# Weighing an antiferromagnet with a bias map

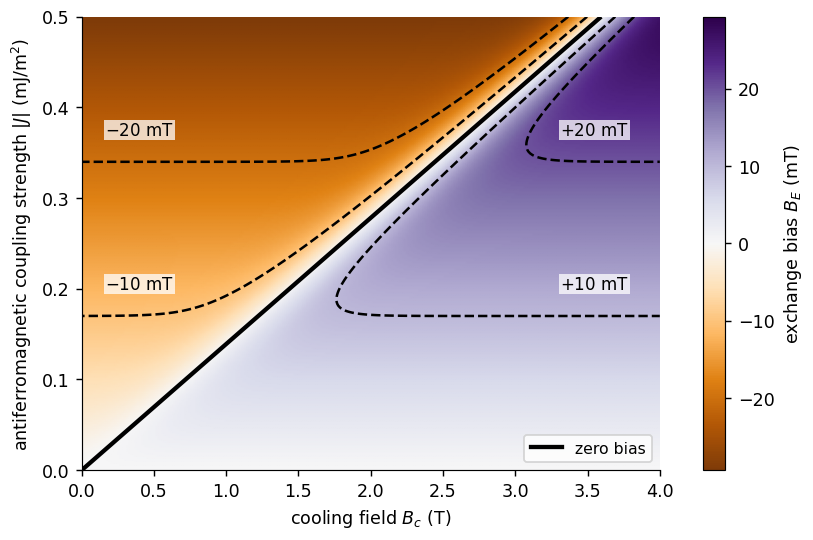

**Exercise.** A ferromagnetic film lies on identical antiferromagnetic grains. The map comes from a two-state model: each grain's small net moment freezes either along the cooling field or against it, while the film stays along the field. The net moment and the interface coupling are assumed to weaken equally on warming.

Per unit area, how many times larger is the film's moment $m_F$ than the grains' net moment $m$? Use no value from the vertical axis.

**Solution.** On the solid line, the field's pull on the grains balances the interface coupling:

$$mB^*=|J|.$$

Where a dashed contour runs flat, extra cooling field changes nothing: all grains are frozen the same way. They then act on the film like a field of size

$$|B_E|=\frac{|J|}{m_F}.$$

At equal $|J|$, division removes the coupling:

$$\frac{m_F}{m}=\frac{B^*}{|B_E|}.$$

Extend the flat part of the −20 mT contour horizontally to the solid line, then drop to the field axis: $B^*\approx2.4$ T. Hence

$$\frac{m_F}{m}\approx\frac{2.4}{0.020}=120.$$

Repeat this from the −10 mT contour: both fields halve, and the ratio survives. Under 1% of the film's moment is enough to let the cooling field reverse the bias.